\section*{Buckingham--Gunton inequalities: limits and scaling}

\textbf{Problem.} Bound the correlation exponent $\eta$ of an Ising ferromagnet by its thermodynamic exponents. Find the limiting regimes and crossovers, and evaluate the results for $d=3$, $\delta=4.79$.

\subsection*{(a) Premises}

Spins $s_i=\pm1$ occupy a hypercubic lattice of dimension $d\ge2$ and unit spacing, with Boltzmann weight $\exp(K\sum_{\langle ij\rangle}s_is_j+h\sum_i s_i)$. Here $K=J/k_BT$ with $J>0$, and $h\ge0$ is the field energy in units of $k_BT$. Averages refer to the translation-invariant infinite-volume state with plus boundary conditions. Define $t=1-T/T_c\ge0$ and
\begin{equation}
m=\langle s_i\rangle,\qquad G_{ij}=\langle s_is_j\rangle-m^2,\qquad \chi=\sum_jG_{ij}=\frac{\partial m}{\partial h}.
\end{equation}
By Griffiths' inequalities, $G_{ij}\ge0$, and $\langle s_is_j\rangle$ is nondecreasing in $K$ and $h$. We assume the power laws
\begin{align}
m&\simeq Dh^{1/\delta}, & \chi&\simeq m/(\delta h) && (t=0,\ h\to0^+),\label{iso}\\
m&\simeq Bt^{\beta}, & \chi&\simeq Ct^{-\gamma'} && (h=0^+,\ t\to0^+),\label{coex}
\end{align}
with positive amplitudes, $\delta>1$ and $\beta,\gamma'>0$. At the critical point, $\langle s_is_j\rangle$ is assumed to decay with distance as $r^{-p}$, where $p=d-2+\eta$ and $0<p<d$.

\subsection*{(b) The block bound}

The mean square magnetisation per spin of a cube of side $L$ is $Q(L)=L^{-2d}\sum_{i,j}\langle s_is_j\rangle$, with both sites in the cube. Because $p<d$, the critical pair sum grows as $L^{2d-p}$, so $Q_c(L)\simeq AL^{-p}$ with $A>0$. Lowering $T$ or raising $h$ cannot decrease $Q$, and extending one sum over $G_{ij}$ to the whole lattice adds nonnegative terms. Hence
\begin{equation}
Q_c(L)\le m^2+L^{-2d}\sum_{i,j}G_{ij}\le m^2+\chi L^{-d}\equiv U(L).\label{block}
\end{equation}

\subsection*{(c) Dimensional analysis and block size}

Assign a unit $S$ to the spin and $\Lambda$ to length. Then $[m^2]=S^2$, $[\chi]=S^2\Lambda^d$ and $[A]=S^2\Lambda^p$. Together with $L$, these form two independent dimensionless groups:
\begin{equation}
u=\frac{L}{\ell},\qquad R=\frac{m^2\ell^p}{A},\qquad\text{where }\ell=\left(\frac{\chi}{m^2}\right)^{1/d}.
\end{equation}
Thus $U=m^2(1+u^{-d})$, with logarithmic slope
\begin{equation}
\sigma=-\frac{\partial\ln U}{\partial\ln L}=\frac{d}{1+u^d}=
\begin{cases}
d\,(1-u^d+\dots), & u\ll1,\\
d\,u^{-d}(1-u^{-d}+\dots), & u\gg1.
\end{cases}
\end{equation}
Fluctuations dominate $U$ for small blocks and the mean magnetisation for large ones. The crossover is at $L=\ell$.

Let $\ell\to\infty$ at fixed $u$. Rounding $L$ to an integer is then a vanishing relative change, and \eqref{block} becomes
\begin{equation}
\liminf R\,f(u)\ge1,\qquad f(u)=u^p+u^{p-d}.\label{scaled}
\end{equation}
The function $f$ diverges at both ends. Its minimum, where $\sigma=p$, gives the tightest bound:
\begin{equation}
u_*^d=\frac{d-p}{p},\qquad f_*=\frac{d}{d-p}\,u_*^p.
\end{equation}

\subsection*{(d) Field and temperature}

\emph{Small $h$ or $t$.} Along the paths \eqref{iso} and \eqref{coex}, respectively, $\ell$ diverges:
\begin{align}
\ell^d&\simeq\frac{h^{-(\delta+1)/\delta}}{\delta D}, & R&\propto h^{a}, & a&=\frac{2}{\delta}-\frac{p(\delta+1)}{d\delta},\\
\ell^d&\simeq\frac{C}{B^2}\,t^{-(2\beta+\gamma')}, & R&\propto t^{b}, & b&=2\beta-\frac{p(2\beta+\gamma')}{d}.
\end{align}
A positive $a$ or $b$ would send $R$ to zero, contradicting \eqref{scaled}. Substituting $d-p=2-\eta$ into $a\le0$ and $b\le0$ gives the Buckingham--Gunton inequalities
\begin{equation}
\boxed{\,2-\eta\le d\,\frac{\delta-1}{\delta+1},\qquad 2-\eta\le\frac{d\,\gamma'}{2\beta+\gamma'}\,}\label{BG}
\end{equation}
If the first is an equality, then $p=2d/(\delta+1)$, $u_*^d=(\delta-1)/2$, and $R$ tends to a constant. Equation \eqref{scaled} then bounds the amplitude:
\begin{equation}
A\le f_*\,\delta^{-2/(\delta+1)}D^{2\delta/(\delta+1)}.\label{amp}
\end{equation}

\emph{Large $h$, or $T\to0$.} Reversed spins are dilute, each with weight $w=e^{-2h-4dK}$. To first order in $w$,
\begin{equation}
m=1-2w,\qquad \chi=\ell^d=4w,\qquad U=1-4w\,(1-L^{-d}).
\end{equation}
As $w\to0$, \eqref{block} reduces to $Q_c\le1$, which constrains no exponent. The crossover is at $\ell=1$, that is $\chi=m^2$: for smaller $\ell$, every block has $u>1$.

\subsection*{(e) Exponents and dimension}

The first inequality reads
\begin{equation}
\eta\ge\eta_{\min}(\delta)=2-d+\frac{2d}{\delta+1}.
\end{equation}
The second is $\eta\ge\eta_{\min}(\delta')$ with $\delta'=1+\gamma'/\beta$. Since $\eta_{\min}$ decreases with its argument, the smaller of $\delta$ and $\delta'$ gives the stronger bound. The two cross at $\gamma'=\beta(\delta-1)$.

Geometric series give
\begin{equation}
\eta_{\min}=
\begin{cases}
2-\dfrac d2(\delta-1)+\dfrac d4(\delta-1)^2+\dots, & \delta\to1,\\[2ex]
2-d+\dfrac{2d}{\delta}-\dfrac{2d}{\delta^2}+\dots, & \delta\to\infty.
\end{cases}
\end{equation}
Replacing $\delta$ by $\delta'$ gives the regimes of small and large $\gamma'/\beta$.

For $d=2$, $\eta_{\min}=4/(\delta+1)$ is positive. For $d>2$ it changes sign at
\begin{equation}
\delta_0=\frac{d+2}{d-2}=1+\frac{4}{d-2}.
\end{equation}
With $d$ treated as continuous, $\delta_0$ diverges as $d\to2$ and behaves as $1+4/d+8/d^2+\dots$ at large $d$. At fixed $\delta$, the bound forces $\eta>0$ below the dimension $d_0=2(\delta+1)/(\delta-1)$. The mean-field pair $\delta=3$, $\eta=0$ therefore requires $d\ge4$.

The lower bound $\eta_{\min}$ is plotted against $\delta$ for $d=2$, $3$ and $4$; in each dimension, values of $\eta$ below the curve are excluded. All three curves fall from $2$ at $\delta=1$: the one for $d=2$ stays positive, while those for $d=3$ and $d=4$ cross zero at $\delta_0=5$ and $\delta_0=3$. The marked value $\delta=4.79$ lies just to the left of the crossing for $d=3$, where the bound is small but still positive.

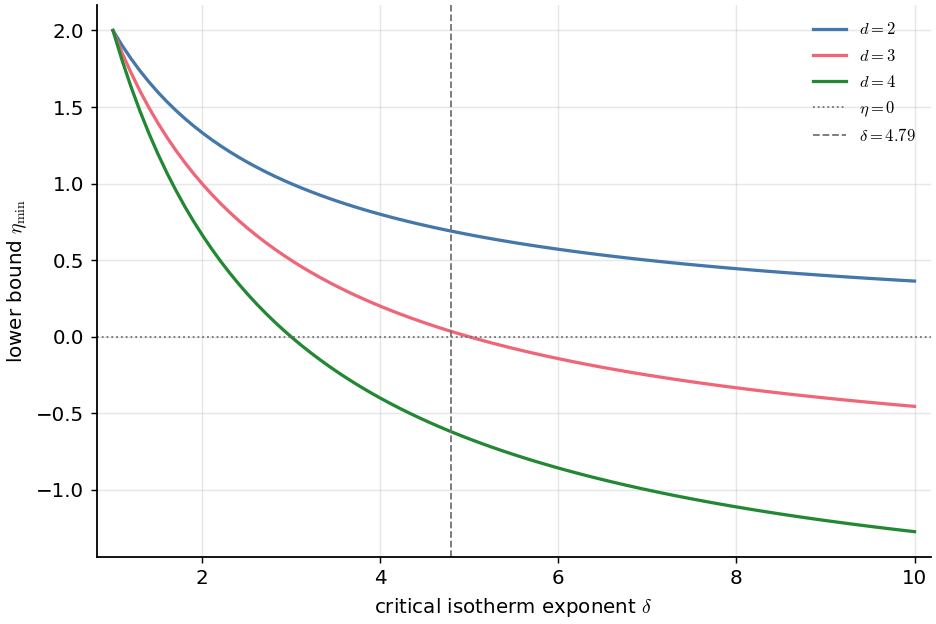

\subsection*{(f) Three dimensions}

Here $\delta_0=5$. With $\Delta=5-\delta$ and $|\Delta|<6$,
\begin{equation}
\eta_{\min}=\frac{5-\delta}{\delta+1}=\frac{\Delta}{6-\Delta}=\frac{\Delta}{6}+\frac{\Delta^2}{36}+\dots
\end{equation}
Equality in the first bound together with $\eta\ge0$ needs $\delta\le5$, whereas $\eta=0$ needs $\delta\ge5$. For $\delta=4.79$,
\begin{equation}
2-\eta\le 1.964,\qquad \eta\ge 0.03627,\qquad d_0=3.055.
\end{equation}
Thus $\eta=0$ is excluded. The first term of the series gives 0.0350, low by the fraction $\Delta/6$, or 3.5\%. Two terms give 0.0362, low by $\Delta^2/36$, or 0.12\%.

On the critical isotherm, $\ell\propto h^{-\kappa}$ with $\kappa=(\delta+1)/(3\delta)=0.403$. For a model that follows \eqref{iso} with an assumed amplitude $D=1$, the field $h=0.0001$ gives $m=0.146$, $\chi=305$ and a crossover at $\ell=24.3$ lattice spacings.

If $\eta=\eta_{\min}$, then $p=1.036$, $u_*=1.24$ and $f_*=1.91$. The model's optimal block at this field has $L=u_*\ell=30.0$, and \eqref{amp} gives $A\le 1.11$. Under the same equality, the second inequality in \eqref{BG} requires $\gamma'/\beta\ge\delta-1=3.79$.